SOLUTION KEY: BOUND LEVELS OF TWO COUPLED RYDBERG SERIES

Problem. Two Rydberg series converge to the thresholds I₁ ≤ I₂ and are coupled by a short-range reaction matrix K = U tan(πμ) Uᵀ.
(a) Derive the equation for the bound levels in terms of the eigen quantum defects μ₁, μ₂ and the mixing angle θ.
(b) Show that its curve in the (ν₁, ν₂) plane is periodic with period 1 in each variable, and find where and with what slope it cuts the diagonal.
(c) Find two levels of a model of the silicon 3pns, J = 1 series.

PREMISES AND CONVENTIONS

P1. Lengths are in Bohr radii. The energy E lies below both thresholds. The effective quantum numbers ν₁, ν₂ > 0 are defined by
E = I₁ − Ry/ν₁² = I₂ − Ry/ν₂²,
where Ry is the Rydberg energy for an infinitely heavy nucleus.

P2. Beyond a radius r₀ the outer electron has ℓ = 0 in both channels and feels the potential of a unit charge alone. The channels are uncoupled there. The orthonormal channel functions Φ₁, Φ₂ contain the ion core and the spin and angular parts of the outer electron. Wave functions below are multiplied by r.

P3. At each E there are two independent solutions that are regular inside r₀. For r ≥ r₀ they read
Ψₖ = Σᵢ Φᵢ (fᵢ δᵢₖ − gᵢ Kᵢₖ), k = 1, 2,
with K real, symmetric, finite and independent of E. The functions fᵢ and gᵢ are the Coulomb functions f and g of Step 1, taken at ν = νᵢ.

PART (a)

Step 1. The Coulomb pair.
For r ≥ r₀ each radial function obeys
u″ + (2/r − 1/ν²) u = 0.
The solution with f(0) = 0 and f′(0) = 1 is
f = r exp(−r/ν) M(1 − ν, 2, 2r/ν),
where M is Kummer's function.

The solution that decays at large r is the Whittaker function w(r) = W_{ν,1/2}(z) with z = 2r/ν. Two of its known properties are needed:
w → z^ν exp(−z/2) for r → ∞, and w → 1/Γ(1 − ν) for r → 0.

For non-integer ν define the second solution by
g = −[ w/(2Γ(ν)) + f cos πν ] / sin πν.

This g has a finite limit at every positive integer ν = n. There M(1 − n, 2, z) is a polynomial with leading term (−1)ⁿ⁻¹ zⁿ⁻¹/n!. Since r = nz/2, the leading term of f is
(−1)ⁿ⁻¹ zⁿ exp(−z/2) / (2Γ(n)).
So f decays and is proportional to w, and comparison of leading terms gives w = (−1)ⁿ⁻¹ 2Γ(n) f. The bracket in g then equals (−1)ⁿ⁻¹ f + (−1)ⁿ f = 0. The bracket is analytic in ν and sin πν has a simple zero, so the singularity is removable. The value of g at integer ν is defined as this limit.

Step 2. The pair is independent at every ν.
The radial equation has no first-derivative term, so Wronskians are constant in r. As r → 0, f w′ → 0, because w′ diverges no faster than ln r. Hence
f w′ − f′ w = −1/Γ(1 − ν).
The term in g proportional to f drops out of the Wronskian of f and g. With Γ(ν)Γ(1 − ν) = π/sin πν,
f g′ − f′ g = 1/[2Γ(ν)Γ(1 − ν) sin πν] = 1/(2π).
By continuity this also holds at integer ν.

Step 3. Decaying and growing combinations.
Define
D = f cos πν + g sin πν,
H = f sin πν − g cos πν.
The definition of g gives D = −w/(2Γ(ν)), so D decays. The Wronskian of D and H is
D H′ − D′ H = −(cos² πν + sin² πν)(f g′ − f′ g) = −1/(2π).
It is not zero, so H is independent of D. The decaying solution is unique up to a factor, so H grows exponentially.
Solving for f and g,
f = D cos πν + H sin πν,
g = D sin πν − H cos πν.

Step 4. Eigenchannels.
K is real and symmetric, so an orthogonal U diagonalises it. Its eigenvalues are written tan πμ₁ and tan πμ₂. The sign of a column of U is free and is chosen so that det U = 1:

U₁₁ = cos θ,  U₁₂ = −sin θ,
U₂₁ = sin θ,  U₂₂ = cos θ.

Form ψ_α = Σₖ Ψₖ Uₖα cos πμ_α. Since KU = U tan(πμ),
ψ_α = Σᵢ Φᵢ Uᵢα (fᵢ cos πμ_α − gᵢ sin πμ_α).
K is finite, so cos πμ_α ≠ 0 and the ψ_α span the same solutions as the Ψₖ. Inserting Step 3,
f cos πμ − g sin πμ
= D (cos πν cos πμ − sin πν sin πμ) + H (sin πν cos πμ + cos πν sin πμ)
= D cos π(ν + μ) + H sin π(ν + μ).

Step 5. Boundary condition.
A bound state is a combination Σ_α A_α ψ_α that is not identically zero and in which no channel grows. Φ₁ and Φ₂ are orthonormal, so the coefficient of each Hᵢ must vanish separately:

A₁ cos θ sin π(ν₁ + μ₁) − A₂ sin θ sin π(ν₁ + μ₂) = 0,
A₁ sin θ sin π(ν₂ + μ₁) + A₂ cos θ sin π(ν₂ + μ₂) = 0.

Conversely, when both equations hold, each channel contains its Dᵢ alone and the state is normalisable. A solution with (A₁, A₂) ≠ (0, 0) exists if and only if the determinant vanishes:

L(ν₁, ν₂) ≡ cos²θ sin π(ν₁ + μ₁) sin π(ν₂ + μ₂) + sin²θ sin π(ν₁ + μ₂) sin π(ν₂ + μ₁) = 0.

This is the two-channel Lu-Fano equation in eigenchannel form. The thresholds do not appear in it. The levels are the points where the curve L = 0 meets the energy relation of P1.

Link to the K matrix. The coefficient matrix of Step 5 has elements
Uᵢα sin π(νᵢ + μ_α) = cos πνᵢ [tan(πν) U + U tan(πμ)]ᵢα cos πμ_α,
and the bracket is [tan(πν) + K] U. With det U = 1,
L = cos πν₁ cos πν₂ cos πμ₁ cos πμ₂ det[tan(πν) + K],
wherever cos πν₁ and cos πν₂ differ from zero.

PART (b)

Periodicity. Replacing ν₁ by ν₁ + 1 reverses the sign of one sine in each term, so L becomes −L. The same holds for ν₂. The set L = 0 is unchanged, and the curve can be drawn in the unit square with both variables taken modulo 1.

Diagonal. For ν₁ = ν₂ = ν the two products of sines coincide, and cos²θ + sin²θ = 1 gives
L(ν, ν) = sin π(ν + μ₁) sin π(ν + μ₂).
The curve therefore meets the diagonal at ν = −μ₁ and ν = −μ₂ modulo 1, whatever θ is.

Slopes. Let μ₁ − μ₂ not be an integer, so that the two points are distinct. At ν₁ = ν₂ = −μ₁,
∂L/∂ν₁ = π cos²θ sin π(μ₂ − μ₁),
∂L/∂ν₂ = π sin²θ sin π(μ₂ − μ₁).
Their sum is not zero, so L changes sign along the diagonal and the curve crosses it. For sin θ ≠ 0 the slope there is
dν₂/dν₁ = −cot²θ.
Exchanging the roles of the two eigenchannels gives, for cos θ ≠ 0, the slope −tan²θ at ν₁ = ν₂ = −μ₂. The crossing points thus fix the quantum defects modulo 1, and the slopes fix the mixing.

PART (c)

Model. Two channels are kept, labelled as in silicon:
channel 1: 3p(j = 1/2) ns, J = 1, threshold I₁;
channel 2: 3p(j = 3/2) ns, J = 1, threshold I₂.
The eigenchannels are assumed to be LS-coupled: α = 1 is ¹P₁ and α = 2 is ³P₁. The assumed parameters are a threshold splitting (I₂ − I₁)/(hc) = 300 cm⁻¹ and quantum defects μ₁ = 1.7 and μ₂ = 1.9. The resulting levels are those of the model.

Mixing angle. Recoupling the core orbital momentum 1 and the two spins 1/2 to J = 1 gives, for total spin S = 0,
(Uⱼ,₁)² = (2j + 1) {1 1/2 j; 1/2 1 0}².
A 6j symbol with this zero has the square 1/[(2·1 + 1)(2·1/2 + 1)] = 1/6. Hence
cos²θ = 2/6 = 1/3 for j = 1/2, and sin²θ = 4/6 = 2/3 for j = 3/2.
The curve cuts the diagonal at 0.3 with slope −1/2 and at 0.1 with slope −2.

Level condition. P1 gives
ν₂ = [1/ν₁² + (I₂ − I₁)/Ry]^(−1/2).
With this ν₂ the levels are the roots of
(1/3) sin π(ν₁ + μ₁) sin π(ν₂ + μ₂) + (2/3) sin π(ν₁ + μ₂) sin π(ν₂ + μ₁) = 0.
The left side changes sign between ν₁ = 9.0 and 9.1, and again between 9.2 and 9.3. It is continuous, so each interval contains a root. Solving numerically:

Level A: ν₁ = 9.0355, ν₂ = 8.1697
  point in the unit square: (0.0355, 0.1697)
  binding energy below I₁: 1344.17 cm⁻¹

Level B: ν₁ = 9.2556, ν₂ = 8.3313
  point in the unit square: (0.2556, 0.3313)
  binding energy below I₁: 1280.98 cm⁻¹

The two model levels are 63.2 cm⁻¹ apart. Both satisfy det[tan(πν) + K] = 0 with the K matrix built from the same μ₁, μ₂ and θ.

Whereas the branches of the Lu-Fano curve L = 0 fall with increasing ν₁, the energy relation of P1 rises, and it meets each of the two branches shown once, the lower at level A and the upper at level B. The two branches are the same curve displaced by one period in ν₂. Both relations are plotted in the (ν₁, ν₂) plane for μ₁ = 1.7, μ₂ = 1.9, cos²θ = 1/3 and a threshold splitting of 300 cm⁻¹.

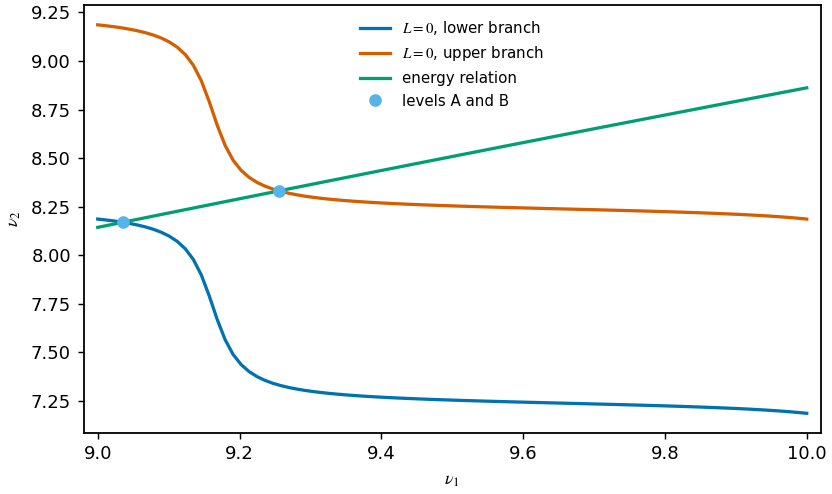

